## Appendix: Two-tone back-action evasion, in six solved problems

**Model.** An optical mode $a$ of frequency $\omega_c$ and energy decay rate $\kappa$ couples to a mechanical mode $b$ of frequency $\Omega$ and energy decay rate $\gamma$ through

$$H_{\rm int}=-\hbar g_0\,a^\dagger a\,(b+b^\dagger).$$

All rates are angular. Two equal drive tones have frequencies $\omega_c\pm\Omega$.

**Quadratures.** With $b$ taken in the mechanical frame rotating at $\Omega$,

$$X=b+b^\dagger,\qquad P=-i(b-b^\dagger),\qquad [X,P]=2i,$$

so that the vacuum variance is 1 and a thermal state of occupation $n_{\rm th}$ has variance $2n_{\rm th}+1$ in both quadratures. The optical fluctuation $d$, in the frame rotating at $\omega_c$, has $X_d=d+d^\dagger$ and $Y_d=-i(d-d^\dagger)$. Variances and covariances are symmetrised and refer to fluctuations about the mean.

**Premises.** The coupling is linearised about a strong mean field. The static mean displacement is absorbed in $\omega_c$, and the driven mean displacement at $2\Omega$ is neglected. The optical input is vacuum noise on top of the tones. The mechanical bath is Markovian, with $\gamma\ll\Omega$.

### Problem 1. The coupling made by two balanced tones

Find the mean optical field and the interaction that is linear in $d$.

**Solution.** In the frame rotating at $\omega_c$, the mean field obeys

$$\dot{\bar a}=-\tfrac{\kappa}{2}\bar a+E\left(e^{-i\Omega t}+e^{i\Omega t}\right),$$

with $E$ real after a choice of optical phase and time origin. Each tone has its own stationary response:

$$\bar a=\frac{E\,e^{-i\Omega t}}{\kappa/2-i\Omega}+\frac{E\,e^{i\Omega t}}{\kappa/2+i\Omega}=2\alpha\cos(\Omega t-\varphi),$$

$$\alpha=\frac{E}{\sqrt{\kappa^2/4+\Omega^2}},\qquad \tan\varphi=\frac{2\Omega}{\kappa}.$$

The two denominators have equal moduli and opposite phases, so equal drives give equal intracavity amplitudes $\alpha$. A shift of the time origin removes $\varphi$. This choice fixes which mechanical quadrature is called $X$.

Insert $a\to\bar a+d$ in $a^\dagger a$ and keep the terms linear in $d$. Since $\bar a$ is real, they are $\bar a\,(d+d^\dagger)=2\alpha\cos(\Omega t)\,X_d$. The mechanical factor becomes

$$b\,e^{-i\Omega t}+b^\dagger e^{i\Omega t}=X\cos\Omega t+P\sin\Omega t .$$

With the coupling per tone $g=g_0\alpha$, the product is

$$H=-\hbar g\,X_d\left[X(1+\cos 2\Omega t)+P\sin 2\Omega t\right].$$

Dropping the terms that oscillate at $2\Omega$ leaves the rotating-wave form

$$H_{\rm RW}=-\hbar g\,X_dX .$$

It commutes with $X$. Problem 4 calculates what the dropped terms contribute.

### Problem 2. Which quadrature feels the light

Derive the equations of motion of the four quadratures, first with the full linear interaction and then in the rotating-wave limit.

**Solution.** From $\dot O=(i/\hbar)[H,O]$ and $[X,P]=[X_d,Y_d]=2i$, with damping and input noise added,

$$\dot X=-\tfrac{\gamma}{2}X-2gX_d\sin2\Omega t+\sqrt\gamma\,X_{\rm in},$$

$$\dot P=-\tfrac{\gamma}{2}P+2gX_d(1+\cos2\Omega t)+\sqrt\gamma\,P_{\rm in},$$

$$\dot X_d=-\tfrac{\kappa}{2}X_d+\sqrt\kappa\,X_{d,\rm in},$$

$$\dot Y_d=-\tfrac{\kappa}{2}Y_d+2g\left[X(1+\cos2\Omega t)+P\sin2\Omega t\right]+\sqrt\kappa\,Y_{d,\rm in}.$$

The symmetrised input correlators are $(2n_{\rm th}+1)\,\delta(t-t')$ for each mechanical quadrature and $\delta(t-t')$ for each optical one.

The interaction contains $X_d$ but not $Y_d$, so $X_d$ receives no signal from the mechanics. Its stationary variance follows from $0=-\kappa\langle X_d^2\rangle+\kappa$, which gives $\langle X_d^2\rangle=1$.

In the rotating-wave limit the equations reduce to

$$\dot X=-\tfrac{\gamma}{2}X+\sqrt\gamma X_{\rm in},\qquad \dot P=-\tfrac{\gamma}{2}P+2gX_d+\sqrt\gamma P_{\rm in},$$

$$\dot Y_d=-\tfrac{\kappa}{2}Y_d+2gX+\sqrt\kappa\,Y_{d,\rm in}.$$

The light records $X$ in $Y_d$, and the fluctuations of $X_d$ push $P$. Neither $X_d$ nor $P$ enters the equation for $X$, so the disturbance does not return to the measured quadrature.

### Problem 3. The two variances

Find the stationary variances of $X$ and $P$ in the rotating-wave limit, and then take $\gamma\ll\kappa$.

**Solution.** For $X$,

$$0=-\gamma\,{\rm Var}X+\gamma(2n_{\rm th}+1)\quad\Rightarrow\quad {\rm Var}X=2n_{\rm th}+1 .$$

For $P$, the covariance $C=\langle X_dP\rangle$ is needed first. Its decay rate is the sum of the two amplitude decay rates, and its source is $2g\langle X_d^2\rangle=2g$:

$$0=-\frac{\kappa+\gamma}{2}\,C+2g\quad\Rightarrow\quad C=\frac{4g}{\kappa+\gamma}.$$

The variance then obeys

$$0=-\gamma\,{\rm Var}P+4gC+\gamma(2n_{\rm th}+1),$$

and therefore

$${\rm Var}P=2n_{\rm th}+1+\frac{16g^2}{\gamma(\kappa+\gamma)} .$$

For $\gamma\ll\kappa$ this becomes

$$\boxed{{\rm Var}X=2n_{\rm th}+1,\qquad {\rm Var}P=2n_{\rm th}+1+\frac{16g^2}{\kappa\gamma}}$$

Here $g$ belongs to one tone. Doubling the photon number in both tones doubles $g^2$, and with it the variance added to $P$, while ${\rm Var}X$ keeps its value.

### Problem 4. What the good-cavity limit removes

Restore the terms at $2\Omega$ and find the cycle-averaged variances.

**Solution.** Let $s=\kappa+\gamma$. The covariance $D=\langle X_dX\rangle$ now has an oscillating source:

$$\dot D=-\frac{s}{2}D-2g\sin2\Omega t .$$

Its periodic solution is

$$D=-2g\,\frac{(s/2)\sin2\Omega t-2\Omega\cos2\Omega t}{s^2/4+4\Omega^2}.$$

The variance obeys

$$\frac{d}{dt}{\rm Var}X=-\gamma{\rm Var}X-4gD\sin2\Omega t+\gamma(2n_{\rm th}+1).$$

Over one period the left side averages to zero, $\sin^2$ averages to $1/2$, and $\sin\cos$ averages to zero. Hence

$$\overline{{\rm Var}X}=2n_{\rm th}+1+\delta,\qquad \delta=\frac{8g^2s}{\gamma\,(s^2+16\Omega^2)} .$$

For $P$, the covariance with $X_d$ has the source $2g(1+\cos2\Omega t)$, so that

$$C=\frac{4g}{s}+2g\,\frac{(s/2)\cos2\Omega t+2\Omega\sin2\Omega t}{s^2/4+4\Omega^2}.$$

Averaging $4g(1+\cos2\Omega t)\,C/\gamma$ gives the added variance of Problem 3 plus the same $\delta$:

$$\overline{{\rm Var}P}=2n_{\rm th}+1+\frac{16g^2}{\gamma s}+\delta .$$

The ratio of the leaked disturbance to the intended one is

$$\frac{\delta}{16g^2/(\gamma s)}=\frac{s^2}{2(s^2+16\Omega^2)}\;\longrightarrow\;\frac{\kappa^2}{32\,\Omega^2}\qquad(\gamma\ll\kappa\ll\Omega).$$

At a fixed disturbance of $P$, the leak into $X$ thus vanishes as $(\kappa/\Omega)^2$. The boxed value of ${\rm Var}X$ requires $\delta\ll2n_{\rm th}+1$, a condition that involves the drive strength as well as $\kappa/\Omega$.

### Problem 5. The price of the information

All of $\kappa$ leads to one detected port, with $Y_{\rm out}=\sqrt\kappa\,Y_d-Y_{d,\rm in}$. In the rotating-wave limit, compare the imprecision of the record of $X$ with the noise of the force on $P$.

**Solution.** Use the transform $\int dt\,e^{i\omega t}$ and two-sided symmetrised spectra, in which a vacuum input has $S=1$. Solving for $Y_d$ gives

$$Y_{\rm out}=\frac{\kappa/2+i\omega}{\kappa/2-i\omega}\,Y_{d,\rm in}+\frac{2g\sqrt\kappa}{\kappa/2-i\omega}\,X .$$

The first coefficient has modulus 1, so the noise floor is that of the vacuum. Dividing it by the squared modulus of the signal coefficient refers it to $X$:

$$S_{\rm imp}(\omega)=\frac{\kappa^2/4+\omega^2}{4g^2\kappa}.$$

The term $f=2gX_d$ in $\dot P$ has the spectrum

$$S_f(\omega)=4g^2\,\frac{\kappa}{\kappa^2/4+\omega^2}.$$

Therefore

$$S_{\rm imp}(\omega)\,S_f(\omega)=1$$

at each frequency. A more precise record of $X$ costs a proportionally noisier force, and that force acts on $P$.

At frequencies well below $\kappa$, $S_{\rm imp}=\kappa/(16g^2)$. Averaging this white noise over a time $\tau\gg1/\kappa$ leaves an imprecision variance $S_{\rm imp}/\tau$. It equals the vacuum variance 1 at

$$\tau_1=\frac{\kappa}{16g^2}.$$

The variance added to $P$ in the limit $\gamma\ll\kappa$ is then $1/(\gamma\tau_1)$.

### Problem 6. A silicon optomechanical crystal with balanced tones

A model silicon optomechanical crystal has the following assumed parameters: $\Omega/2\pi=$ 5 GHz, $\kappa/2\pi=$ 500 MHz, $\gamma/2\pi=$ 50 kHz and $g_0/2\pi=$ 1 MHz. Its mechanical bath is at 1 K. Each tone alone would hold $\alpha^2=$ 50 photons in the cavity, and all of $\kappa$ leads to the detected port. Find the two variances, the leak $\delta$, the time $\tau_1$, and the photon number per tone at which back-action doubles the thermal variance of $P$.

**Solution.** The bath occupation is

$$n_{\rm th}=\frac{1}{e^{\hbar\Omega/k_BT}-1},$$

which is 3.69, so that $2n_{\rm th}+1=$ 8.375. The coupling per tone is $g=g_0\alpha$, with $g/2\pi=$ 7.07 MHz. The added variance $16g^2/(\kappa\gamma)$ is 32.00, and the leak of Problem 4 is $\delta=$ 0.00999.

| Quantity | Boxed limit | With the terms at $2\Omega$ and finite $\gamma/\kappa$ |
|---|---|---|
| ${\rm Var}X$ | 8.375 | 8.385 |
| ${\rm Var}P$ | 40.37 | 40.38 |

The last column holds cycle averages. The disturbed quadrature has 4.82 times the variance of the measured one.

The imprecision reaches the vacuum variance after $\tau_1=$ 99.5 ns. This is longer than $1/\kappa=$ 0.318 ns by more than a factor of 100, as the white-noise form of $S_{\rm imp}$ requires.

Back-action doubles the thermal variance of $P$ when $16g_0^2\alpha^2/(\kappa\gamma)=2n_{\rm th}+1$, or

$$\alpha^2=\frac{(2n_{\rm th}+1)\,\kappa\gamma}{16g_0^2},$$

which is 13.1 photons per tone. The chosen drive lies above this value, so the light contributes more to ${\rm Var}P$ than the thermal bath does, while the cycle-averaged ${\rm Var}X$ stays within 1 percent of its thermal value. These results belong to the model with its assumed parameters.

The cycle-averaged variances of $X$ and $P$, with the terms at $2\Omega$ included, are plotted against the photon number per tone $\alpha^2$, at a fixed bath temperature of 1 K and with $\Omega/2\pi=$ 5 GHz, $\kappa/2\pi=$ 500 MHz, $\gamma/2\pi=$ 50 kHz and $g_0/2\pi=$ 1 MHz. ${\rm Var}P$ leaves its thermal value, reaches about twice that value at the marked 13.1 photons and then grows almost in proportion to $\alpha^2$, while ${\rm Var}X$ stays nearly level over the whole range.

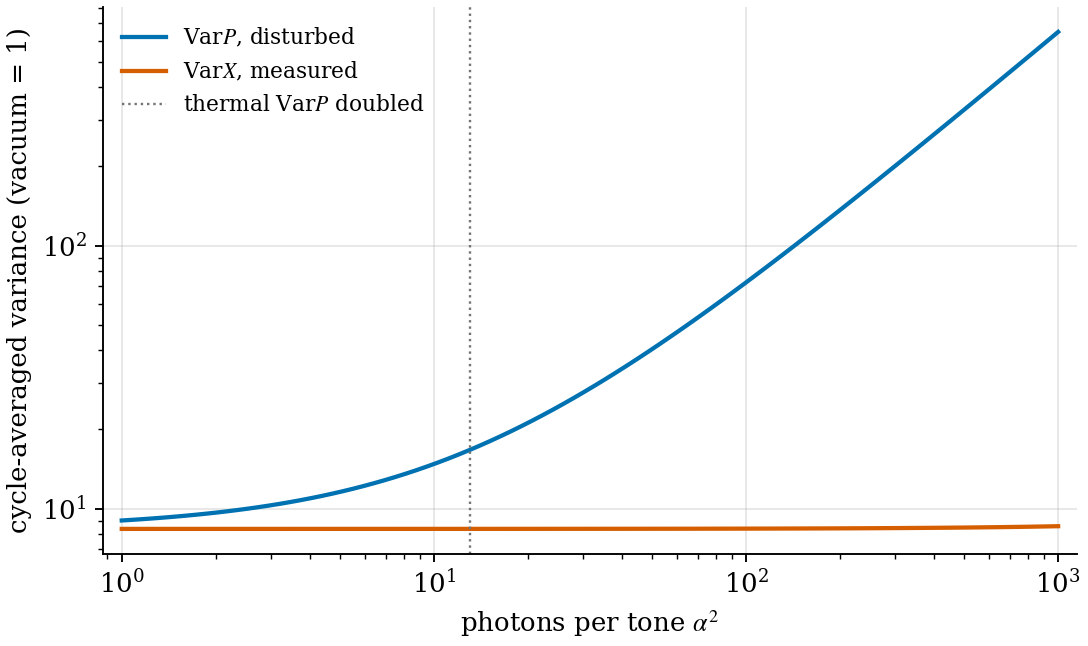

